# Image sources with one boundary and with two

Put a point charge in front of a large grounded metal plate. To find the field, remove the plate and place an opposite charge at the mirror position. One image gives the exact answer.

The same trick works for current entering a gallium nitride layer through a small round opening of radius $a$. But this layer has two boundaries: an insulating surface at depth $z=0$ and a grounded base at $z=h$. A grounded boundary needs an image of opposite sign, an insulating one an image of equal sign. The image at $2h$ corrects the base but spoils the surface. Its partner at $-2h$ repairs the surface and spoils the base. As between two facing mirrors, the images never end, so you must choose where to stop.

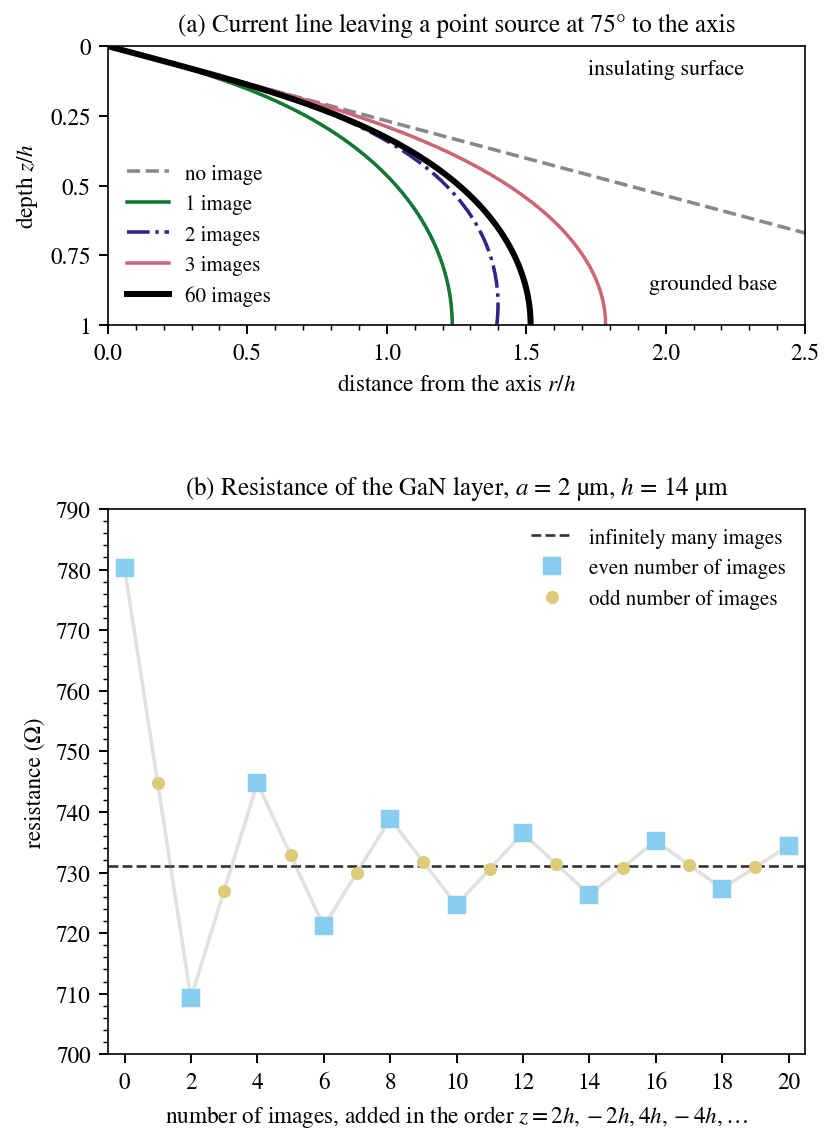

Current must meet a grounded base at right angles. In panel (a), follow the dark blue line to the bottom: it curls back slightly, because two images satisfy only the surface. The green and salmon lines, with odd counts, arrive upright.

Which count is better, two or three? Compare where their lines land with the black line, then compare their resistances with the dashed line in panel (b). The two panels choose different winners.

An even count leaves out whole pairs of images. Near the opening, their absence mainly shifts the potential by a constant. Current follows potential differences, so its path hardly changes. Resistance, however, needs the potential measured from the base, and that is now wrong. An odd count puts the base at exactly zero, but its unpaired image drives some current through the surface that should insulate.

For resistance there is a bonus. The two images of a pair are equally far from the opening, so each changes the resistance equally, if the opening is small compared with $h$. Each yellow circle is therefore the average of the squares beside it: for three images, $(709+745)/2=727\ \Omega$. Now find the first circle closer to the dashed line than the square at 20. Stopping there saves most of the work and gives a better resistance.